Dear colleague,

I shall use six consecutive rotational Raman lines of a homonuclear diatomic gas to find its rotational constants, its temperature and the spin of its nuclei, each with an error. I take the gas to be in thermal equilibrium, including equilibrium between its even and odd rotational levels. It is a model of hydrogen process gas, H₂, in which even the nuclear spin is left open. The readings below are made for the exercise and rounded as data are, so whatever I infer from them is a property of the model.

The readings

Take it that your laser has a vacuum wavelength of 532 nm, hence a wavenumber ν₀ = 18797 cm⁻¹, and that you have recorded the Stokes lines J → J+2 for J = 0 to 5. Here J is the rotational quantum number of the initial level. For each line you have the shift s(J), which is the laser wavenumber minus the scattered wavenumber, and the area A(J). The area is proportional to the number of scattered photons, with the background subtracted and the detection efficiency divided out, in one arbitrary unit for all lines.

J = 0:  s = 354.3 cm⁻¹,  A = 952 ± 20
J = 1:  s = 586.5 cm⁻¹,  A = 3470 ± 70
J = 2:  s = 813.9 cm⁻¹,  A = 762 ± 17
J = 3:  s = 1033.6 cm⁻¹,  A = 1039 ± 22
J = 4:  s = 1243.0 cm⁻¹,  A = 103 ± 4
J = 5:  s = 1441.3 cm⁻¹,  A = 61 ± 3

I write σ(X) for the standard error of X, and a number after ± is one standard error. Each shift has σ(s) = 0.2 cm⁻¹. I take the twelve errors to be independent and Gaussian with zero mean, treat ν₀ as free of error, and carry errors to first order.

The model

My first premise is that the molecule has two identical nuclei of spin I and is in the lowest vibrational level of a ¹Σg⁺ electronic state. Its wavefunction is a product of electronic, vibrational, rotational and nuclear spin factors.

Second, the levels J = 0 to 7, which are those your lines connect, have energies hcF(J), with h Planck's constant, c the speed of light and

F(J) = B J(J+1) − D J²(J+1)².   (1)

The rotational constant B and the centrifugal constant D are wavenumbers. The energy does not depend on the nuclear spin state, so the model has no hyperfine splitting and each area collects all the spin states of its level.

Third, the gas is in thermal equilibrium at a temperature T, including equilibrium between even and odd J, and the laser does not disturb the populations. I use β = hc/(kT), a length, where k is Boltzmann's constant.

Fourth, the light is scattered by the dipole that the laser induces, and it leaves the gas without further scattering or absorption. The polarisability is symmetric about the molecular axis, does not act on the nuclear spins, and has the same anisotropy for all six lines.

The unknowns are B, D, T, I and an overall scale of the areas.

How the spin enters

Each nucleus has n = 2I+1 spin states, so the pair has n² product states. The n products with equal projections are symmetric under exchange. The others form n(n−1)/2 pairs that differ by an interchange of the two projections, and each pair gives one symmetric sum and one antisymmetric difference. The totals are

symmetric: n(n+1)/2 = (I+1)(2I+1),
antisymmetric: n(n−1)/2 = I(2I+1).   (2)

For the spatial factor, put the origin midway between the nuclei. Exchanging their positions is then the same as inverting all particles and afterwards inverting the electrons back. In a Σ⁺ state the first operation multiplies the wavefunction by (−1)^J, the parity of the spherical harmonic Y(J,M) that describes the rotation, M being the projection of J on a fixed axis. The second operation gives +1, which is the meaning of the label g. The vibrational factor depends on the internuclear distance and is unchanged by both. The spatial wavefunction therefore takes the factor (−1)^J under exchange.

By the spin-statistics theorem the whole wavefunction changes sign under exchange if I is half-integer (fermions) and keeps its sign if I is an integer (bosons). For fermions, odd J must therefore go with the symmetric spin states and even J with the antisymmetric ones. For bosons the pairing is reversed. Let g(J) be the number of spin states allowed in level J. From (2), the ratio r = g(odd J)/g(even J) is

r = (I+1)/I for half-integer I,
r = I/(I+1) for integer I.   (3)

The family of levels with the symmetric spin states, which has the larger weight, is called ortho, and the other para. For I = 0 there is no antisymmetric spin state and the odd levels are absent, so your lines with odd J already exclude that value.

Put λ = ln r. Its sign tells fermions (λ > 0) from bosons (λ < 0), and in both cases (3) inverts to

I = 1/(exp|λ| − 1).   (4)

The task is thus to extract λ from the areas. For that I need the level energies, which come from the shifts.

The constants from the shifts

Subtracting F(J) from F(J+2) in (1) gives

s(J) = (4J+6)[B − D q(J)],  with q(J) = 2(J² + 3J + 3).   (5)

So z(J) = s(J)/(4J+6), plotted against q(J), is a straight line with intercept B and slope −D. The error of z(J) is σ(s)/(4J+6), and its weight, the inverse variance, is m(J) = (4J+6)²/σ(s)². Let U = Σ m, let ⟨z⟩ and ⟨q⟩ be the means with weights m, and let V = Σ m(q − ⟨q⟩)², all sums running over the six lines. Setting the derivatives of χ² = Σ m(z − B + Dq)² with respect to B and D to zero gives

D = −Σ m(q − ⟨q⟩)z / V,   B = ⟨z⟩ + D⟨q⟩.   (6)

One rule carries all the statistical errors in this letter. If two quantities are linear combinations of independent readings, their covariance is the sum, over the readings, of the product of the two coefficients and the variance of the reading. A variance is the covariance of a quantity with itself. Applied to (6), the rule gives the variance 1/U for ⟨z⟩ and 1/V for D. Their covariance is proportional to Σ m(q − ⟨q⟩), which is zero by the definition of the mean. Hence

σ²(D) = 1/V,   σ²(B) = 1/U + ⟨q⟩²/V.   (7)

Your shifts yield

B = 59.300 ± 0.012 cm⁻¹,
D = 0.04499 ± 0.00019 cm⁻¹.

The minimum of χ² is 4.2, with four degrees of freedom. For a correct linear model with Gaussian errors, this minimum has a mean equal to the number of degrees of freedom and a variance of twice that number. Your value lies within one standard deviation of the mean, so the shifts are consistent with (1).

What an area contains

The isotropic part of the polarisability does not depend on orientation and cannot change J. The anisotropic part has five spherical components, proportional to the functions C(μ) = √(4π/5) Y(2,μ) of the direction of the axis, with μ = −2 to 2. These are even under reversal of the axis, so they connect even J with even and odd J with odd, and a molecule stays in its family when it scatters.

Define the line strength L(J) as the squared matrix element of C(μ) between the states (J,M) and (J+2,M′), summed over M, M′ and μ. By the Wigner–Eckart theorem, once M and M′ are summed the five components contribute equally and their cross terms vanish. Your polarisations and direction of observation therefore supply a factor common to all six lines. The addition theorem for spherical harmonics turns each of the three sums into a Legendre polynomial P, leaving

L(J) = ½ (2J+1)(2J+5) ∫ P(J+2; x) P(2; x) P(J; x) dx,

with x running from −1 to 1 and the degree written before the semicolon. Now P(2; x) = (3x² − 1)/2. Using the recurrence (2J+1) x P(J; x) = (J+1) P(J+1; x) + J P(J−1; x) twice shows that the product P(2; x) P(J; x) contains P(J+2; x) with the coefficient 3(J+1)(J+2)/[2(2J+1)(2J+3)]. The Legendre polynomials are orthogonal, and the square of P(J+2; x) integrates to 2/(2J+5), so

L(J) = 3(J+1)(J+2)/[2(2J+3)].   (8)

The sum over M has already counted the 2J+1 orientations of the initial level. Each single state has a population proportional to exp[−βF(J)], and each orientation comes with g(J) spin states. An oscillating dipole radiates a power proportional to the fourth power of the scattered wavenumber ν₀ − s, and division by the photon energy leaves the third power for a photon count. With a common scale K,

A(J) = K g(J) L(J) [1 − s(J)/ν₀]³ exp[−βF(J)].   (9)

The areas thus alternate in the ratio r after the line strength, the wavenumber factor and the Boltzmann factor have been divided out. The raw quotients of neighbours are A(1)/A(0) = 3.64, A(3)/A(2) = 1.36 and A(5)/A(4) = 0.59. Read as values of r, the first would indicate fermions and the last bosons. Since the Boltzmann factor contains the unknown temperature, r and T have to be found together.

Two parallel lines

Remove the known factors by defining

y(J) = ln A(J) − ln L(J) − 3 ln[1 − s(J)/ν₀].

Then (9) becomes

y(J) = a − βF(J) for even J,
y(J) = a + λ − βF(J) for odd J,   (10)

where a is the logarithm of K g(even J). Against F, the points lie on two parallel lines. The common slope gives the temperature, and the vertical gap is λ. The error of y from the area is σ(A)/A, so its weight is w = [A/σ(A)]². I hold the weights fixed, and for now also the values of s and F; their errors are carried through further on. With F from (1) and the fitted constants, the working values are

J = 0:  F = 0,  y = 6.916,  w = 2266
J = 1:  F = 118.4 cm⁻¹,  y = 7.659,  w = 2457
J = 2:  F = 354.2 cm⁻¹,  y = 5.824,  w = 2009
J = 3:  F = 705.1 cm⁻¹,  y = 5.912,  w = 2230
J = 4:  F = 1168.0 cm⁻¹,  y = 3.431,  w = 663
J = 5:  F = 1738.5 cm⁻¹,  y = 2.772,  w = 413

Let Wₑ and Wₒ be the sums of w over the even and the odd lines, and let ⟨ ⟩ₑ and ⟨ ⟩ₒ denote means with weights w within each family. Now χ² is the sum of w times the squared difference between the two sides of (10). Minimising it with respect to the two intercepts makes each line pass through the weighted centre of its own family:

a = ⟨y⟩ₑ + β⟨F⟩ₑ,   a + λ = ⟨y⟩ₒ + β⟨F⟩ₒ.

Write f(J) for F(J) minus the mean of F in its own family, so that Σ wf = 0 within each family. Put Q = Σ wf², summed over all six lines, and Δ = ⟨F⟩ₒ − ⟨F⟩ₑ. Inserting the intercepts and minimising with respect to β gives

β = −Σ wfy / Q,   λ = ⟨y⟩ₒ − ⟨y⟩ₑ + βΔ.   (11)

The covariance rule gives the variances 1/Wₑ, 1/Wₒ and 1/Q for ⟨y⟩ₑ, ⟨y⟩ₒ and β. The two means are uncorrelated because they share no reading. The covariance of either mean with β is proportional to Σ wf over that family and vanishes. The three errors therefore add in squares:

σ²(β) = 1/Q,   σ²(λ) = 1/Wₑ + 1/Wₒ + Δ²/Q.   (12)

The covariance of λ and β is Δ/Q. Differentiating T = hc/(kβ) and r = exp λ gives σ(T) = Tσ(β)/β and σ(r) = rσ(λ).

For your readings Wₑ = 4938, Wₒ = 5101, Δ = 205.3 cm⁻¹ and Q = 1.80 × 10⁹ cm⁻². The results are

β = 0.003000 ± 0.000024 cm,
T = 479.6 ± 3.8 K,
λ = 1.111 ± 0.021,
r = 3.04 ± 0.06.

The minimum of χ² is 2.1 with three degrees of freedom, again within one standard deviation of its mean. The correlation coefficient of λ and T is −Δ/[σ(λ)√Q] = -0.24. It is negative because the odd family has the higher mean energy, so a higher fitted temperature explains more of its intensity and leaves less to the spin weight. If you knew T independently and without error, the last term of (12) would drop out, and σ(λ) would fall from 0.0205 to 0.0200.

The alternation itself appears in the quantity exp[y(J) + βF(J) − a], which by (10) estimates g(J)/g(even J). For J = 0 to 5 it runs

1.01, 3.03, 0.98, 3.07, 1.03, 2.95.

The nuclear spin

Since λ is positive, the nuclei are fermions. Differentiating (4) gives dI/d|λ| = −I(I+1), so

σ(I) = I(I+1) σ(λ).   (13)

At a fixed precision of λ, a larger spin is thus less well determined. Treating I as continuous, I find

I = 0.491 ± 0.015.

To test the allowed values, note that χ² is quadratic in a, λ and β. Fixing λ at a trial value and refitting the other two therefore raises χ² by the square of the distance from the best λ, measured in units of σ(λ). For I = 1/2 the trial value is ln 3, at a distance of 0.6 standard errors. For I = 3/2 it is ln(5/3), at 29 standard errors, and higher half-integer spins are farther still because (I+1)/I decreases with I. Every positive integer spin has λ < 0 and lies more than 54 standard errors away.

Your readings therefore select I = 1/2. By (2) there are three symmetric spin states and one antisymmetric state. The odd levels are ortho, the even levels are para, and the weights stand as 3:1.

Compared with the line through your even points, the odd points in the plot of y against F lie higher by λ = 1.111 ± 0.021, in agreement with ln 3 = 1.099 for I = 1/2. The two fitted lines are those of (10), and their common slope −β corresponds to T = 479.6 K. With a and β held at their fitted values, I have also drawn where the odd points would lie for I = 3/2 and for I = 1, the latter below the even line as for all bosons with nonzero spin.

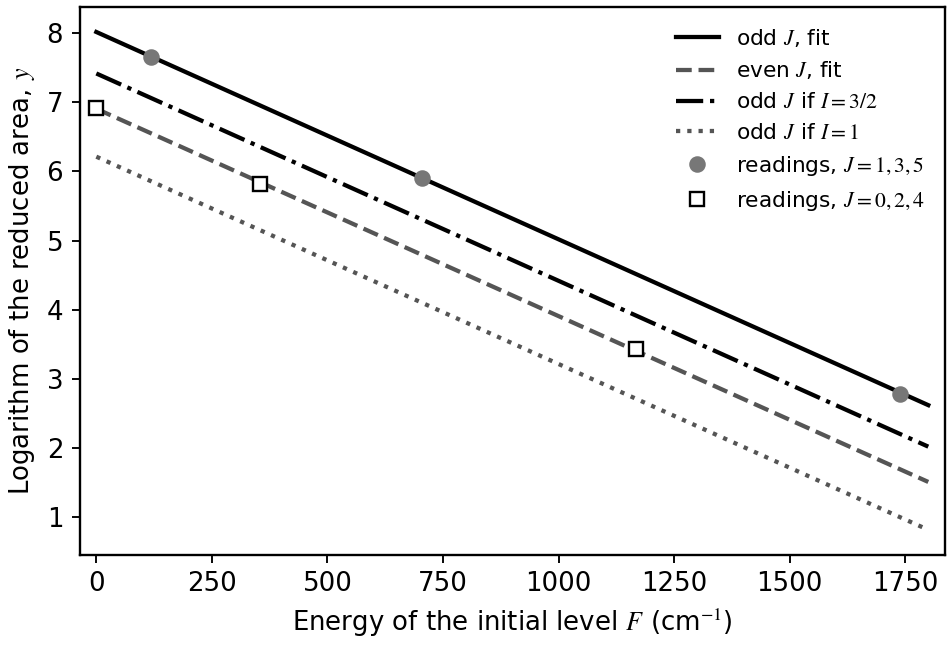

Errors from the shifts and the calibration

The errors of the shifts reach the second fit by two routes. The first is the wavenumber factor, through which y acquires an error 3σ(s)/(ν₀ − s). This is at most 3.5 × 10⁻⁵, less than a hundredth of the smallest σ(A)/A.

The second route is through F. I have repeated (11) once with B raised by σ(B) and once with D raised by σ(D). To first order, the sum of the magnitudes of the two changes bounds the resulting standard error, whatever the correlation between B and D. The bound is 0.14 K for T and 1 × 10⁻⁵ for λ. These are less than a tenth of σ(T) and less than a hundredth of σ(λ).

An error in your efficiency curve acts on all lines together, so it has to be carried through as a common displacement. Suppose that it multiplies each area by exp[κs(J)], with κ a constant length, and leaves the relative errors unchanged. Then y(J) rises by κs(J). Because (11) is linear in y, the changes are

δβ = −κ Σ wfs / Q,   δλ = κ(⟨s⟩ₒ − ⟨s⟩ₑ) + Δ δβ.   (14)

Take an assumed miscalibration that raises the last line by 5% relative to the first, for which κ = 4.5 × 10⁻⁵ cm. The fitted temperature rises by 4.8 K, which exceeds its statistical error. The two terms of δλ are 0.0086 and -0.0061. They partly cancel and leave 0.0024, less than a fifth of σ(λ). This calibration error would thus matter for your temperature, while the choice of spin would stand.

What rests on equilibrium

Now weaken the third premise. Let each family be thermal at T within itself, but let the numbers of molecules Nₑ and Nₒ in the even and odd levels be fixed by the preparation of the gas. Counting the levels J = 0 to 7, define Zₑ and Zₒ as the sums of (2J+1) exp[−βF(J)] over even and odd J. The population of one orientation of level J, summed over spin states, is then (Nₑ/Zₑ) exp[−βF(J)] or (Nₒ/Zₒ) exp[−βF(J)]. Equation (9) keeps its form, with N/Z of the family in place of g. The fit goes through unchanged, but the number r that it returns now means (Nₒ/Zₒ)/(Nₑ/Zₑ). The ratio of odd to even molecules in these levels is consequently

ρ = Nₒ/Nₑ = r Zₒ/Zₑ,   (15)

whether or not the families are in equilibrium with each other.

For its error, let Θ be the thermal mean of F in the odd family minus that in the even family, the means being taken with the terms of Zₒ and Zₑ as weights. The derivative of ln(Zₒ/Zₑ) with respect to β is −Θ. Combining this with (11), and using the same three uncorrelated errors as before,

σ²(ln ρ) = 1/Wₑ + 1/Wₒ + (Δ − Θ)²/Q.   (16)

At the fitted temperature Zₒ/Zₑ = 1.000, so ρ = 3.04 ± 0.06. The fraction of molecules in odd levels is ρ/(1+ρ), with standard error ρσ(ln ρ)/(1+ρ)², and it comes to 75.2 ± 0.4%.

The step from r to I, in contrast, needs equilibrium between the families. To see this, let the eight-level model gas with I = 1/2 reach full equilibrium at a temperature T₀, so that ρ is 3Zₒ/Zₑ evaluated at T₀. Then bring it to T without any transfer between the families. By (15) your fit would return

r = 3 (Zₒ/Zₑ at T₀)/(Zₒ/Zₑ at T).

With the fitted B, D and T, this equals 5/3 for T₀ = 103 K. Such a gas gives the same six shifts and the same relative areas as an equilibrium gas with I = 3/2 and the same B, D and T, so no improvement in the precision of these lines could tell the two apart.

Your values of B, D, T and ρ therefore hold if each family is thermal at the common temperature. The conclusion that I = 1/2, with ortho and para weights of 3:1, holds if the two families are also in equilibrium with each other.

With best regards,
your colleague in theory